# Ohmic drop along a via that fills from the bottom: scaling notes

## Premises and the bound

I take a straight via of depth $L$ and radius $a$ in a still electrolyte. Suppressor blocks the sidewalls and the surrounding top surface, so copper deposits at the bottom alone. The coordinate $z$ runs from the mouth into the via, and the current density $i$ counts as positive in that direction. Deposition transfers $n=2$ electrons per ion and is the sole electrode reaction. The metal ion has diffusivity $D$ and bulk concentration $C$, and the conductivity is $s$.

By ohmic drop I mean $V=\int_0^L (i/s)\,dz$. It is one part of the electric potential difference in the solution; the diffusion potential is the other part.

With excess supporting electrolyte, the metal ion moves by diffusion and $s$ is uniform. Let the mouth be at concentration $C$ for the moment and the bottom at $c_b\ge 0$. At steady state

$$i=\frac{nFD(C-c_b)}{L},\qquad V=\frac{iL}{s}=\frac{nFD(C-c_b)}{s}\le V^*\equiv\frac{nFDC}{s}.$$

The current falls as $1/L$ at a given $c_b$, the resistance per area rises as $L$, and the depth cancels. The width cancels because $i$ and $L/s$ both refer to unit area.

The growing bottom moves at speed $i/(nFc_s)$, where $c_s$ is the molar concentration of metal in the solid. During one diffusion time $L^2/D$ it advances by at most $LC/c_s$. I assume $C\ll c_s$ and treat each depth as fixed.

## Dimensional analysis

At the limiting current the inputs are $L$, $D$, $s$ and the charge density $nFC$. I look for a voltage $L^\alpha D^\beta s^\gamma (nFC)^\delta$ and use metre, second, coulomb and volt as base units:

- volt: $-\gamma=1$
- coulomb: $\gamma+\delta=0$
- second: $-\beta-\gamma=0$
- metre: $\alpha+2\beta-\gamma-3\delta=0$

The solution is $\gamma=-1$, $\delta=1$, $\beta=1$, $\alpha=0$. Depth can therefore enter through a second length, a rate constant, a time or another current, each of which supplies a dimensionless ratio.

The cancellation also holds point by point. In the excess-support limit $\mathbf i=-nFD\nabla c$, while the ohmic potential obeys $\mathbf i=-s\nabla\phi_\Omega$. Hence $\phi_\Omega-nFDc/s$ is constant, and

$$\phi_\Omega(\text{bulk})-\phi_\Omega(\mathbf r)=\frac{nFD\,[C-c(\mathbf r)]}{s}\le V^*.$$

This covers tapered walls, and it includes the solution outside the mouth.

## Finite kinetics and access to the mouth

Let the bottom reaction be first order, $i=nFkc_b$, with $k$ taken at the interfacial potential present there. Outside the via I assume a stagnant half-space and a uniform concentration $c_m$ over the mouth. The flux to such a disc is $4Da(C-c_m)$. Division by $\pi a^2$ gives an access length $\ell=\pi a/4$. The three concentration steps add up to $C$:

$$\frac{i}{nF}\left(\frac{\ell}{D}+\frac{L}{D}+\frac1k\right)=C.$$

The drop inside the via is therefore

$$V=V^*\frac{x}{1+x},\qquad x=\frac{L}{\Lambda},\qquad \Lambda=\frac{\pi a}{4}+\frac Dk.$$

For a shallow via $V/V^*=x-x^2+\dots$, and the drop grows with depth. For a deep via $V/V^*=1-1/x+\dots$, and the drop saturates. The crossover is at $L=\Lambda$, where $V=V^*/2$. The bound is independent of depth and width; the drop approaches it as $x\to\infty$.

Depth, scaled as $x=L/\Lambda$, is varied in the plot of $V/V^*$, with $a$, $k$, $D$, $C$ and $s$ held fixed. The full result follows the shallow limit at small $x$ and bends towards the bound at large $x$. The shallow limit and the bound meet at $L=\Lambda$, where the full result is half of either.

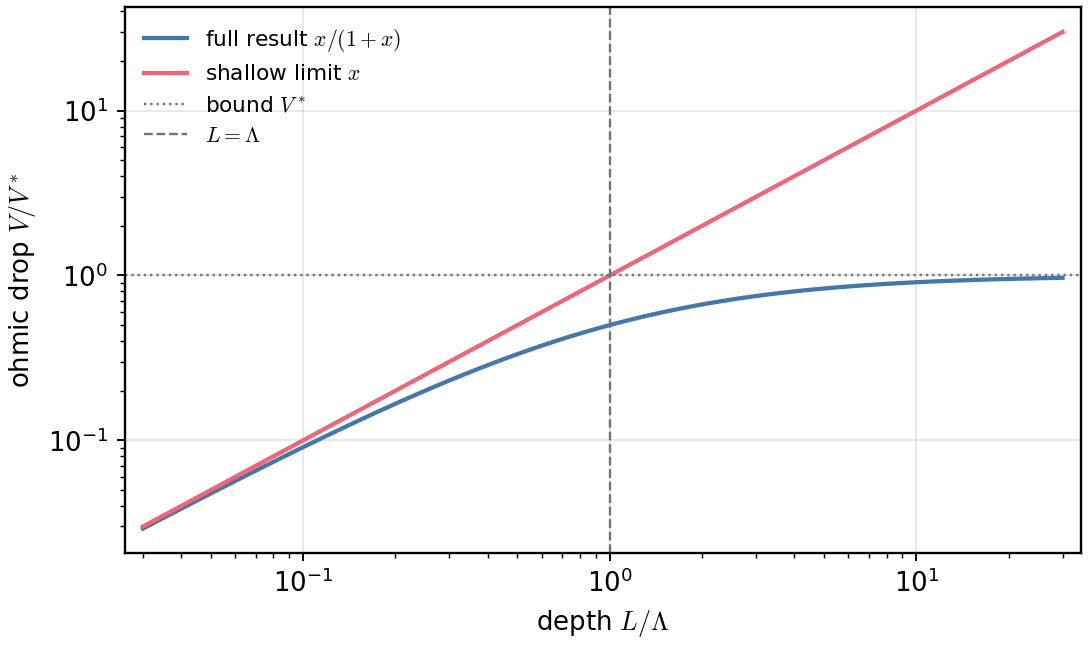

The same formula gives the regimes of the other parameters, each varied with the rest fixed:

| Parameter | Small values | Large values | Crossover |
|---|---|---|---|
| $k$ | $\dfrac{nFkCL}{s}\left[1-\dfrac{k(L+\ell)}{D}\right]$ | $\dfrac{V^*L}{L+\ell}\left[1-\dfrac{D}{k(L+\ell)}\right]$ | $k=\dfrac{D}{L+\ell}$ |
| $D$ | $\dfrac{V^*L}{L+\ell}\left[1-\dfrac{D}{k(L+\ell)}\right]$ | $\dfrac{nFkCL}{s}\left[1-\dfrac{k(L+\ell)}{D}\right]$ | $D=k(L+\ell)$ |
| $a$ | $\dfrac{V^*L}{L+D/k}\left[1-\dfrac{\pi a}{4(L+D/k)}\right]$ | $\dfrac{4V^*L}{\pi a}\left[1-\dfrac{4(L+D/k)}{\pi a}\right]$ | $a=\dfrac4\pi\left(L+\dfrac Dk\right)$ |

In this limit $V$ is proportional to $C/s$. A change of composition alters $C$ and $s$ together, so I treat it through the support ratio below.

## Time after switching on

The bound needs a steady state. Suppose the via starts at uniform $C$, the mouth stays at $C$, and the bottom is held at zero concentration from $t=0$. With $\tau=Dt/L^2$ and $\zeta=z/L$, separation of variables gives

$$\frac cC=1-\zeta+\sum_{j\ge1}\frac{2(-1)^{j+1}}{j\pi}e^{-j^2\pi^2\tau}\sin j\pi\zeta .$$

The gradient at $\zeta=1$ sets the current. Charge conservation makes that current uniform along the via, so

$$\frac{V}{V^*}=1+2\sum_{j\ge1}e^{-j^2\pi^2\tau}
=\frac{1}{\sqrt{\pi\tau}}\left(1+2\sum_{j\ge1}e^{-j^2/\tau}\right).$$

The second form follows from Poisson summation. Every term is positive, so the transient drop lies above $V^*$. At late times the leading excess is $2e^{-\pi^2\tau}$. At early times $V=V^*L/\sqrt{\pi Dt}$, with relative correction $2e^{-1/\tau}$. The two leading forms, $1$ and $1/\sqrt{\pi\tau}$, meet at $t=L^2/(\pi D)$.

## A parasitic current

If proton discharge adds a fixed current density $i_p$ at the bottom, the excess-support drop becomes

$$V=V^*\frac{L}{L+\Lambda}+\frac{i_pL}{s}.$$

The added term grows with depth and reaches $V^*$ at $L_p=nFDC/i_p$. The bound thus rests on metal deposition being the sole reaction.

## Finite support ratio

For the acid copper bath I use ideal Nernst–Planck transport of Cu²⁺, H⁺ and HSO₄⁻, and I assume that all sulfate is present as HSO₄⁻. If the total sulfuric acid concentration is $C_a>C$, the free proton concentration is $H_0=C_a-C$, and electroneutrality gives $H_0+2C$ for the anion. I define

$$\rho=\frac{C}{H_0},\qquad r=1+2\rho.$$

The supporting ions have zero flux at steady state and follow Boltzmann profiles. With the potential $\phi$ zero at the mouth and $t=\sqrt r\,e^{F\phi/RT}$ (here a potential variable),

$$c_H=\frac{H_0\sqrt r}{t},\qquad c_A=H_0\sqrt r\,t,\qquad c=\frac{H_0\sqrt r}{2}\left(t-\frac1t\right).$$

The mouth is at $t=\sqrt r$, and the limiting current corresponds to $t=1$ at the bottom. Adding the three flux equations cancels the migration terms, so $i=-2FD\,dS/dz$ with $S=c+c_H+c_A$. Integration over the depth gives the limiting current

$$i_{\lim}=\frac{2FDC}{L}\,m,\qquad m=1+\frac{(\sqrt{1+2\rho}-1)^2}{\rho}.$$

Migration leaves the $1/L$ law intact. For small $\rho$, $m=1+\rho-\rho^2+\dots$; for large $\rho$, $m=3-2\sqrt2/\sqrt\rho+\dots$. The midpoint $m=2$ lies at $\rho=4$.

The conductivity now varies along the via. With $p=D_H/D-2$ and $q=D_A/D+2$ it is

$$s=\frac{F^2DH_0\sqrt r}{RT}\left(\frac pt+qt\right).$$

For $p>0$ the ohmic drop at the limiting current is

$$V_{\lim}=\frac{RT}{F}\int_1^{\sqrt r}\frac{3t^2-1}{t(p+qt^2)}\,dt
=\frac{RT}{2F}\left[\frac{3p+q}{pq}\ln\frac{p+qr}{p+q}-\frac{\ln r}{p}\right].$$

The integrand is positive, and a smaller current shortens the range of integration. So $V_{\lim}$ is the steady ceiling at any $\rho$, and it contains neither $L$ nor $a$. Its small-$\rho$ expansion is

$$V_{\lim}=\frac{RT}{F}\left[\frac{2\rho}{p+q}+\frac{(p-q)\rho^2}{(p+q)^2}+\dots\right].$$

If $V^*$ is formed with the conductivity at the mouth, then $V^*=(RT/F)\,2\rho/(p+qr)$ and

$$\frac{V_{\lim}}{V^*}=1+\frac{p+3q}{2(p+q)}\rho+\dots$$

For large $\rho$ the ceiling grows logarithmically:

$$V_{\lim}\simeq\frac{RT}{2F}\left[\frac3q\ln 2\rho+\frac{3p+q}{pq}\ln\frac{q}{p+q}\right].$$

The full potential difference between mouth and bottom follows from the end values of $t$:

$$\Delta\phi=\frac{RT}{2F}\ln(1+2\rho).$$

It is independent of depth too. As $\rho\to0$, $V_{\lim}/\Delta\phi\to2D/(D_H+D_A)$, so the diffusion potential keeps a finite share even with excess acid.

## Numbers for a model copper bath

I set $T=$ 298 K, $C=$ 1000 mol/m³ (1 molar copper sulfate) and $C_a=$ 3000 mol/m³. The assumed diffusivities are $D=$ 5 × 10⁻¹⁰ m²/s for Cu²⁺, $D_H=$ 6 × 10⁻⁹ m²/s for H⁺ and $D_A=$ 10⁻⁹ m²/s for HSO₄⁻. The transport model then gives a mouth conductivity of 67.6 S/m and $\rho=$ 0.500.

The excess-support bound is $V^*=$ 1.43 mV. At the actual support ratio, migration raises the limiting current by the factor $m=$ 1.34, and the ceiling becomes $V_{\lim}=$ 1.85 mV. This exceeds $V^*$, so for this bath I use $V_{\lim}$ as the bound. The first-order estimate of $V_{\lim}/V^*$ is 1.39, against 1.30 from the closed form. The full potential difference is $\Delta\phi=$ 8.90 mV, most of which is diffusion potential.

For the crossovers I take $a=$ 5 µm and an assumed rate constant $k=$ 2 × 10⁻⁵ m/s. The crossover depth is $\Lambda=$ 28.9 µm. The leading-order formulas in $\rho$, with the mouth conductivity, give:

| Depth (µm) | Current density (A/m²) | Drop in the via (mV) | Fraction of $V^*$ |
|---|---|---|---|
| 5 | 2840 | 0.210 | 0.147 |
| 50 | 1220 | 0.904 | 0.633 |
| 200 | 421 | 1.25 | 0.874 |

For the 50 µm via the remaining crossovers, in the same limit, are:

- rate constant: $k=$ 9.27 × 10⁻⁶ m/s
- diffusivity: $D=$ 1.08 × 10⁻⁹ m²/s
- radius: $a=$ 95.5 µm
- time after switching on: $t=$ 1.59 s

With the bottom held at zero concentration, the transient drop at 0.1 s is 5.69 mV, or 3.99 times $V^*$. An assumed parasitic current density of 20 A/m² adds an ohmic drop equal to $V^*$ at a depth of 4.82 mm.